## Limits and scaling of importance sampling for rare ballistic write failures

### Model and dimensionless groups

A perpendicular macrospin starts near $\theta=0$ and must reverse to $\theta=\pi$. Its barrier is $\Delta$ in units of $k_BT$, its initial angle is thermal at zero current, and the motion during the pulse is noiseless:

$$\tau\,\dot\theta=(i-\cos\theta)\sin\theta,\qquad i=I/I_{c0}>1 .$$

After the pulse the spin relaxes, also without noise, to the nearer pole. Failure therefore means $\theta(t_p)<\pi/2$. Because the motion preserves the order of angles, this is equivalent to $u\equiv\theta_0^2<q$.

By dimensional analysis, $q$ depends on $i$ and $s=t_p/\tau$ alone. With $c=\cos\theta$, the threshold trajectory obeys

$$s=\int_0^{\cos\sqrt q}\frac{dc}{(1-c^2)(i-c)} .$$

Partial fractions give, for $q\ll1$ and $q\ll i-1$,

$$q=C_i\,e^{-2(i-1)s},\qquad C_i=\left[\frac{2^i(i-1)}{i}\right]^{2/(i+1)} .$$

For small angles the Boltzmann weight $\sin\theta_0\,e^{-\Delta\sin^2\theta_0}\,d\theta_0$ becomes $p(u)=\Delta e^{-\Delta u}$. The write error rate (WER) is then

$$P=1-e^{-\varepsilon},\qquad \varepsilon=\Delta q .$$

Draw $N$ independent values $u_k$ from $D'e^{-D'u}$ and form

$$\hat P=\frac1N\sum_{k=1}^N \mathbf 1[u_k<q]\,\frac{\Delta}{D'}\,e^{(D'-\Delta)u_k}.$$

The factor after the indicator is the ratio of the two densities, so $\hat P$ is unbiased. Rescaling $u$ while keeping $\Delta u$ and $D'u$ fixed leaves the estimator unchanged. Its relative variance therefore depends on $\varepsilon$, $x=D'q$ and $N$. Integrating the squared weight gives $\mathrm{Var}(\hat P)/P^2=V/N$, with

$$V(x,\varepsilon)=\left(\frac{\varepsilon}{1-e^{-\varepsilon}}\right)^2\frac{h(x-2\varepsilon)}{x}-1,\qquad h(y)=\frac{e^y-1}{y},\quad h(0)=1 .$$

Direct sampling is the case $x=\varepsilon$, for which $V=1/P-1$.

### Rare failures: the optimum

As $\varepsilon\to0$ at fixed $x$, $V\to h(x)/x-1$. Since $h(y)=\int_0^1e^{yv}dv$ is log-convex and $-\ln x$ is strictly convex, $V$ has a single minimum in $x$. Stationarity requires $h'=h/x$, or

$$(2-x_*)e^{x_*}=2,\qquad x_*=2+W_0(-2e^{-2}),$$

where $W_0$ is the principal Lambert function. Then $h(x_*)=1/(2-x_*)$ and

$$V_*=\frac1{x_*(2-x_*)}-1 .$$

Numerically, $x_*=$ 1.594 and $V_*=$ 0.544. The best exponential rate is thus $D'=x_*/q$, and the relative variance tends to $V_*/N$, independent of the WER. This is the bounded-error property.

For the first correction, use $[\varepsilon/(1-e^{-\varepsilon})]^2=1+\varepsilon+O(\varepsilon^2)$ and expand $h(x-2\varepsilon)$. The shift of the minimum affects $V$ at order $\varepsilon^2$, so

$$V_{\min}=V_*-\frac{\varepsilon}{x_*^2}+O(\varepsilon^2).$$

The minimum itself follows from $h'(x-2\varepsilon)/h(x-2\varepsilon)=1/x$. Linearising this condition gives

$$x_{\min}=x_*+\frac{2x_*-3}{x_*-1}\,\varepsilon+O(\varepsilon^2).$$

### Small and large sampling rate

For $\varepsilon\ll x\ll1$, few draws reach the failure region, and to leading order in $\varepsilon$

$$V=\frac1x-\frac12+\frac x6+\cdots .$$

For $x\gg1$, with $\varepsilon\ll1$, draws crowd near $u=0$ and rare draws near $u=q$ carry large weights:

$$V\simeq\frac{e^x}{x^2}-1 .$$

The minimum at $x_*$ separates these regimes. A second crossover is the point $x_b$ where excessive bias loses the whole gain over direct sampling:

$$x_b=\ln\frac1\varepsilon+2\ln x_b\qquad(\text{larger root}).$$

If $D'$ is set from an estimated threshold $q_e$ as $D'=x_*/q_e$, then $x=x_*q/q_e$. In the rare-failure limit, $V$ stays below $2V_*$ for $x$ between 0.689 and 2.96.

The plot below shows $V$ against the bias $x$ in the limit $\varepsilon\to0$, together with the three-term small-$x$ series and the large-$x$ form. The full result follows the series on the left and the exponential form on the right, with its minimum at $x_*$ between them. The interval in which it lies below $2V_*$ spans a factor of 4.3 in $x$, and hence in the estimated threshold $q_e$.

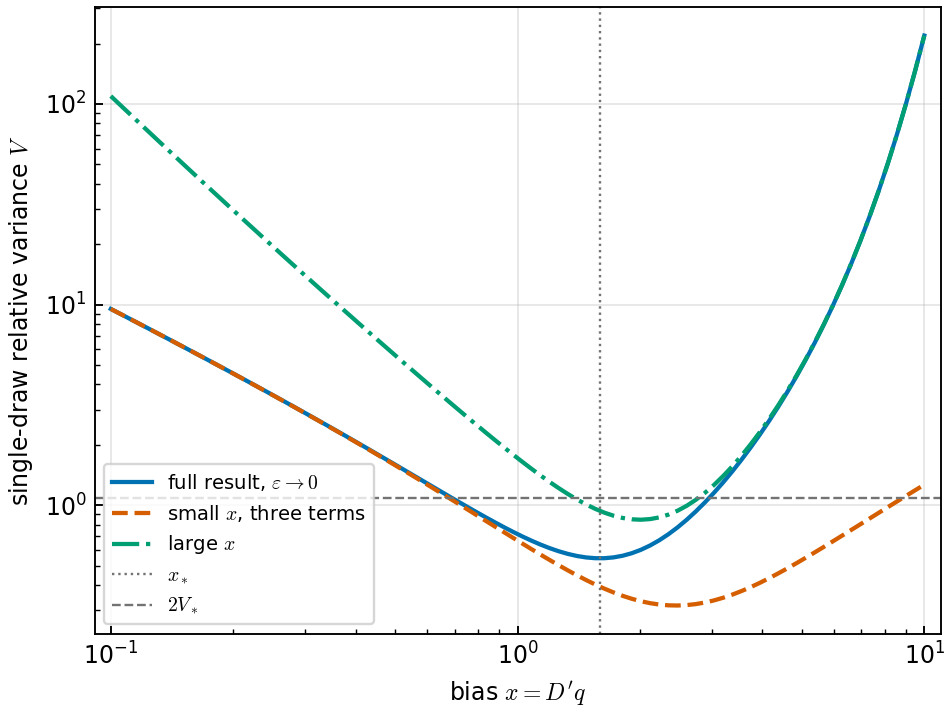

### Common failures and the crossover in $\varepsilon$

For $\varepsilon\gg1$, put $x=\varepsilon+\sigma$ with $|\sigma|\ll1$. The relative second moment is

$$1+V=\frac{1-e^{\sigma-\varepsilon}}{(1-e^{-\varepsilon})^2(1-\sigma^2/\varepsilon^2)} .$$

The terms that depend on $\sigma$ are, to leading order, $-\sigma e^{-\varepsilon}+\sigma^2/\varepsilon^2$. They are least at $\sigma=\varepsilon^2e^{-\varepsilon}/2$, so

$$V_{\min}\simeq\frac1{e^\varepsilon-1}-\frac{\varepsilon^2e^{-2\varepsilon}}4 .$$

The variance gain over direct sampling thus tends to 1. At small $\varepsilon$ the gain is $1/(\varepsilon V_*)$ to leading order. Extrapolated to 1, this law places the crossover at $\varepsilon=1/V_*=$ 1.84, where the full expression gives a gain of 1.53.

### Barrier, overdrive and sample number

**Barrier.** Normalising the Boltzmann weight over the initial hemisphere gives, for $q\ll1$ and $\Delta q\ll1$,

$$P\simeq\frac{q}{2Z},\qquad Z=\int_0^1e^{-\Delta(1-c^2)}dc .$$

Expansion about $c=1$ for large $\Delta$ gives $Z=(1+1/2\Delta+\cdots)/2\Delta$, hence $P\simeq\Delta q(1-1/2\Delta)$. For small $\Delta$, $Z=1-2\Delta/3+\cdots$ and $P\simeq(q/2)(1+2\Delta/3)$. The leading laws meet at $\Delta=1/2$. The exponential law for $u$ belongs to the large-$\Delta$ side.

**Overdrive.** Expanding $\ln C_i$ gives

$$C_i\simeq4\left(1-\frac{2\ln2}{i}\right)\quad(i\gg1),$$

$$C_i\simeq2\eta\left[1+\frac\eta2\left(\ln\frac2\eta-2\right)\right]\quad(\eta=i-1\ll1).$$

The second form retains the condition $q\ll\eta$. The leading prefactors, 4 and $2(i-1)$, meet at $i=3$.

**Sample number.** The law $V/N$ holds at every $N\ge1$. Direct sampling returns no failure with probability $(1-P)^N$, which is $1-NP+\cdots$ for $NP\ll1$ and approximately $e^{-NP}$ for $P\ll1$ and $NP^2\ll1$. Its crossover is $N\sim1/P$. With the optimal bias in the rare-failure limit, the corresponding probability is $e^{-x_*N}$.

### Numbers for a cache cell

Take $\Delta=$ 35 and a WER of 10⁻⁹. The exponential model gives $q=-\ln(1-P)/\Delta$. The pulse length uses an assumed overdrive $i=$ 3 and an assumed time $\tau=$ 1 ns. The target relative standard error is $r=$ 10 percent, so $N=V/r^2$, rounded up to an integer.

| Quantity | Value |
|---|---|
| Failure threshold $q$ | 2.86 × 10⁻¹¹ |
| Threshold angle $\sqrt q$ | 5.35 × 10⁻⁶ rad |
| Sampling rate $D'=x_*/q$ | 5.58 × 10¹⁰ |
| Break-even bias $x_b$ | 27.3 |
| Ratio $x_b/x_*$ | 17.2 |
| Correction $\varepsilon/x_*^2$ to $V_*$ | 3.94 × 10⁻¹⁰ |
| Barrier correction $1/2\Delta$ | 1.43 percent |
| Pulse length $t_p$ | 6.28 ns |
| $V/r^2$, importance sampling | 54.4 |
| $V/r^2$, direct sampling | 1.00 × 10¹¹ |

The ratio of the two variances at equal $N$ is 1.84 × 10⁹. In this model, lowering the WER by a further factor of ten lengthens the pulse by $\tau\ln10/[2(i-1)]=$ 0.576 ns to leading order. It multiplies the direct sample requirement by ten to leading order, while the importance-sampling requirement stays at $V_*/r^2$, provided $D'$ is reset to $x_*/q$.